Dear colleague,

If you change one thing about the wall pinned in your Ni$_{80}$Fe$_{20}$ constriction, does its resistance rise or fall, and by how much? I answer for five kinds of change, first by reasoning and then by calculation. I use no measured property of the alloy: every number belongs to a model ferromagnet with assumed parameters.

## The model

A current $I$ flows along $x$ through a conductor of cross-section $A(x)$. My premises are these.

- The magnetization is collinear and reverses abruptly at $x=0$, between two long domains of the same metal. The current does not move the wall.
- Two spin channels conduct diffusively, in linear response and at uniform temperature. The mean free paths are short compared with the spin diffusion length and with the lengths of the geometry.
- The potential of each channel is uniform over a cross-section.
- Electrons cross the wall without reflection and keep their spin direction, so the potential and current of each channel are continuous there.

The majority ($\uparrow$) and minority ($\downarrow$) channels have the resistivities

$$\rho_\uparrow=2\rho^*(1-\beta),\qquad \rho_\downarrow=2\rho^*(1+\beta),\qquad |\beta|<1 .$$

Let $+$ and $-$ label two fixed spin directions, with $+$ the majority direction on the left. Then $\rho_\pm=2\rho^*(1\mp s\beta)$, where $s=1$ for $x<0$ and $s=-1$ for $x>0$. With $V_\pm$ the electrochemical potentials divided by the carrier charge, Ohm's law reads $I_\pm=-(A/\rho_\pm)V_\pm'$, where a prime means $d/dx$.

I define the mean potential $V=(V_++V_-)/2$, the spin accumulation $u=(V_+-V_-)/2$ and the spin current $I_s=I_+-I_-$. The total current $I=I_++I_-$ is conserved. Spin flips remove spin current in proportion to the accumulation,

$$I_s'=-gAu, \tag{1}$$

which defines the spin-flip conductance per volume, $g$.

## The resistance of the wall

The difference and the sum of the two Ohm's laws give

$$I_s=s\beta I-\frac{A}{\rho^*}u',\qquad V'=-\rho^*(1-\beta^2)\frac{I}{A}-s\beta u'. \tag{2}$$

Inserting the first relation into (1), we have within each domain

$$(Au')'=\frac{Au}{L^2},\qquad L=\frac{1}{\sqrt{g\rho^*}}, \tag{3}$$

where $L$ is the spin diffusion length.

Without a wall, $u=0$ solves these equations for any $A(x)$. The spin current is then $\beta I$ and the resistivity is $\rho=\rho^*(1-\beta^2)$. I call $\Delta R$ the resistance that the wall adds to this uniformly magnetized state.

With the wall, $u$ takes a value $u_0$ at $x=0$ and vanishes far away. The first term of $V'$ in (2) is unchanged, and the second adds the voltage drop

$$\Delta V=\int_{-\infty}^{\infty}s\beta u'\,dx=2\beta u_0 .$$

The spin current is $\beta I$ far to the left and $-\beta I$ far to the right. By (1), spin flips must absorb the difference, so that $2\beta I=Yu_0$, where $Y$ is the drain conductance defined below. Eliminating $u_0$ gives

$$\Delta R=\frac{4\beta^2}{Y},\qquad Y=\frac{g}{u_0}\int_{-\infty}^{\infty}Au\,dx . \tag{4}$$

This is the rule I shall reason with. One factor $2\beta$ measures how much spin the wall injects, the other converts accumulation into voltage, and $Y$ measures how easily the spin drains away. A better drain means a smaller resistance.

In a straight wire of cross-section $A_0$, equation (3) gives $u=u_0e^{-|x|/L}$. Hence $Y=2gA_0L=2A_0/(\rho^*L)$ and $u_0=\beta\rho^*LI/A_0$. The area resistance $r=A_0\Delta R$ is the Valet–Fert spin-coupled resistance

$$r=2\beta^2\rho^*L=2\beta^2\sqrt{\frac{\rho^*}{g}} . \tag{5}$$

For the reference state I assume a straight wire with $\beta$ = 0.6, $\rho^*$ = 300 Ω nm, $L$ = 5 nm and $A_0$ = 400 nm². These values imply $\rho_\uparrow$ = 240 Ω nm, $\rho_\downarrow$ = 960 Ω nm and $\rho$ = 192 Ω nm. The reference area resistance is $r_0$ = 1.08 × 10⁻¹⁵ Ω m², and the wall adds $\Delta R_0$ = 2.70 Ω. At a current of 0.1 mA the accumulation is $u_0$ = 0.225 mV and the extra voltage is 0.270 mV.

Each change below starts from this state. Since $L$ depends on $\rho^*$, I treat $g$ as the independent parameter and hold it fixed unless I say otherwise.

## 1. Change the spin asymmetry

*Reasoning.* Reversing the sign of $\beta$ reverses both the accumulation and the factor that converts it into voltage, so $\Delta R$ stays the same. You therefore cannot obtain the sign of $\beta$ from $\Delta R$. Increasing $|\beta|$ at fixed $\rho^*$ strengthens both factors and leaves the drain alone, so the resistance rises quadratically.

*Calculation.* Raise $\beta$ to an assumed value of 0.7. At fixed $\rho^*$, equation (5) multiplies $r$ by 1.36.

If you instead compare samples of equal resistivity $\rho$, then $\rho^*=\rho/(1-\beta^2)$ rises too. This shortens $L$ and weakens the drain $2gA_0L$, so the increase must be larger. Indeed

$$r=2\beta^2\sqrt{\frac{\rho}{g(1-\beta^2)}} ,$$

and the same step in $\beta$ now multiplies $r$ by 1.52.

## 2. Add scattering that conserves spin

*Reasoning.* Add the same resistivity to both channels, so that $\rho^*$ grows by a factor $k>1$. The difference $\rho_\downarrow-\rho_\uparrow=4\beta\rho^*$ is unchanged, so $\beta$ falls by the factor $k$, and the numerator of (4) by $k^2$. The drain falls with $L$, by the smaller factor $\sqrt{k}$. The wall resistance should therefore fall as $k^{-3/2}$, although the metal has become more resistive.

If the scattering goes into the minority channel alone, $\beta$ rises and the drain weakens, and both effects raise $r$. If it goes into the majority channel alone, $\beta$ falls while the drain weakens, and the calculation must decide between them.

*Calculation.* In terms of the channel resistivities, (5) becomes

$$r=\frac{(\rho_\downarrow-\rho_\uparrow)^2}{\sqrt{g}\,(\rho_\downarrow+\rho_\uparrow)^{3/2}} . \tag{6}$$

Its logarithmic derivatives are

$$\frac{\partial\ln r}{\partial\rho_\downarrow}=\frac{1}{4\rho^*}\left(\frac{2}{\beta}-\frac32\right),\qquad \frac{\partial\ln r}{\partial\rho_\uparrow}=-\frac{1}{4\rho^*}\left(\frac{2}{\beta}+\frac32\right).$$

For $0<\beta<1$ the first is positive and the second negative, so in the majority channel the loss of asymmetry wins.

Assume an added resistivity of 300 Ω nm. Put into both channels, it gives $k$ = 1.5 and multiplies $r$ by 0.544, while $\rho$ rises to 378 Ω nm. Put into the minority channel alone, it multiplies $r$ by 1.44; put into the majority channel alone, by 0.243. By (6), the wall resistance vanishes when the addition to the majority channel reaches $4\beta\rho^*$ = 720 Ω nm, which makes the two channels equal.

The curve for the majority channel touches zero at this addition and then rises again, because $\beta$ has changed sign and $\Delta R$ is even in $\beta$. The plot shows $\Delta R$ from (6) against the added resistivity, with $g$ at its reference value and $A_0$ = 400 nm². From the same starting value of 2.70 Ω, the wall resistance rises steadily if the scattering goes into the minority channel alone and falls steadily if it goes into both.

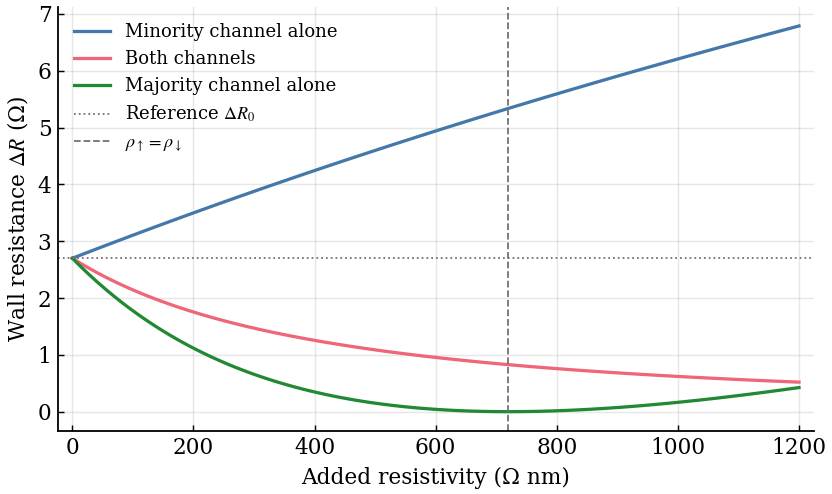

## 3. Add spin flips

*Reasoning.* Extra spin flips leave $\beta$ and $\rho^*$ alone and improve the drain, so $\Delta R$ falls wherever you put them. In the bulk the response is weaker than inverse proportionality, because a larger $g$ also shrinks the region that holds the accumulation. At the wall itself, the flips open a second drain in parallel with the bulk.

*Calculation.* For the bulk, (5) gives $r\propto g^{-1/2}$, so doubling $g$ multiplies $r$ by 0.707. If $\rho_\uparrow$, $\rho_\downarrow$ and $g$ are all multiplied by one common factor, both $\beta$ and $\rho^*/g$ are unchanged, and $r$ does not respond at all.

For the wall, I keep the potentials continuous but let the spin current drop there by $GA_0u_0$, where $G$ is a spin-flip conductance per area. This adds $GA_0$ to $Y$, and (4) gives

$$r=\frac{r_0}{1+G\rho^*L/2} .$$

An assumed $G$ of 0.001 Ω⁻¹ nm⁻² multiplies $r$ by 0.571. Neither kind of spin flip alters the resistance of the uniform state, because $u=0$ there.

## 4. Flare the leads, then narrow the neck

*Reasoning.* Keep the area $A_0$ at the wall, but let the conductor widen on both sides. The accumulation now reaches more metal in which to relax. The drain improves and $\Delta R$ falls, by an amount that depends on how much the conductor widens within one spin diffusion length.

*Calculation.* Take $A(x)=A_0(1+|x|/a)^2$, where $a$ is the distance over which the transverse dimensions double. The decaying solution of (3) is

$$u=u_0\,\frac{a}{a+|x|}\,e^{-|x|/L} .$$

The integral in (4) then gives $Y=2gA_0L(1+L/a)$, so that

$$\Delta R=\frac{2\beta^2\rho^*}{A_0}\,\frac{La}{L+a}=\Delta R_0\,\frac{a}{L+a} . \tag{7}$$

An assumed $a$ of 30 nm multiplies the wall resistance by 0.857. If you analysed this constriction with the straight-wire formula (5), you would infer the length $La/(L+a)$ = 4.29 nm in place of the model's 5 nm.

Now halve the transverse dimensions of the neck at fixed opening angle, so that $A_0\to A_0/4$ and $a\to a/2$. The smaller area by itself would quadruple $\Delta R$, but the faster relative widening takes part of that back. Equation (7) gives the factor $4(L+a)/(2L+a)$, which lies between 2 and 4. In the model, $\Delta R$ becomes 3.50 times that of the wider flared neck.

The resistance of the flared conductor without a wall is $R_P=\rho\int dx/A=2\rho^*(1-\beta^2)a/A_0$, and the same narrowing doubles it. The relative signal

$$\frac{\Delta R}{R_P}=\frac{\beta^2}{1-\beta^2}\,\frac{L}{L+a}$$

therefore grows, from 8.04 % to 14.1 %. Its upper bound is $\beta^2/(1-\beta^2)$ = 56.25 %, approached as $L/a\to\infty$. In that limit the channels do not mix: each passes through one majority half and one minority half, and together they have the resistance $2\rho^*a/A_0$.

## 5. Add a second wall

*Reasoning.* Return to the straight wire and place a second abrupt wall at $x=d$, so that a reversed domain lies between two parallel ones. Far apart, the two walls add their resistances. But they inject spin of opposite signs, so their accumulations cancel as they approach. The second wall should thus raise the resistance at large spacing and lower it at small spacing.

*Calculation.* Equation (3) is linear and does not contain $s$. By (2), continuity of $I_s$ requires a jump in $u'$ of $-2\beta\rho^*I/A_0$ at the first wall and the opposite jump at the second. The solution is the superposition

$$u=\frac{\beta\rho^*LI}{A_0}\left(e^{-|x|/L}-e^{-|x-d|/L}\right).$$

Integrating $s\beta u'$ over the three domains gives $\Delta V=2\beta\,[u(0)-u(d)]$. The pair therefore has the area resistance

$$r_{\rm pair}=2r_0\left(1-e^{-d/L}\right).$$

The response changes sign at $d=L\ln 2$ = 3.47 nm. At a spacing of 10 nm the pair has 1.73 times the resistance of a single wall; at 2.5 nm it has 0.787 times that resistance.

## The predictions side by side

| Change from the reference state | $\Delta R$ (Ω) | Change in $\Delta R$ (%) |
|---|---|---|
| None | 2.70 | 0 |
| $\beta$ raised to 0.7 at fixed $\rho^*$ | 3.67 | 36.1 |
| $\beta$ raised to 0.7 at fixed $\rho$ | 4.12 | 52.5 |
| Scattering added to both channels | 1.47 | −45.6 |
| Scattering added to the minority channel | 3.88 | 43.6 |
| Scattering added to the majority channel | 0.657 | −75.7 |
| Bulk spin-flip conductance doubled | 1.91 | −29.3 |
| Spin flips added at the wall | 1.54 | −42.9 |
| Leads flared | 2.31 | −14.3 |
| Leads flared and neck halved | 8.10 | 200 |
| Second wall at 10 nm | 4.67 | 72.9 |
| Second wall at 2.5 nm | 2.12 | −21.3 |

With these parameters, equal scattering in both channels and spin flips at the wall give values of $\Delta R$ within a tenth of each other. You can tell the two causes apart by also measuring the uniformly magnetized state: the added scattering multiplies its resistance by 1.97, whereas spin flips at the wall leave it unchanged.

With best regards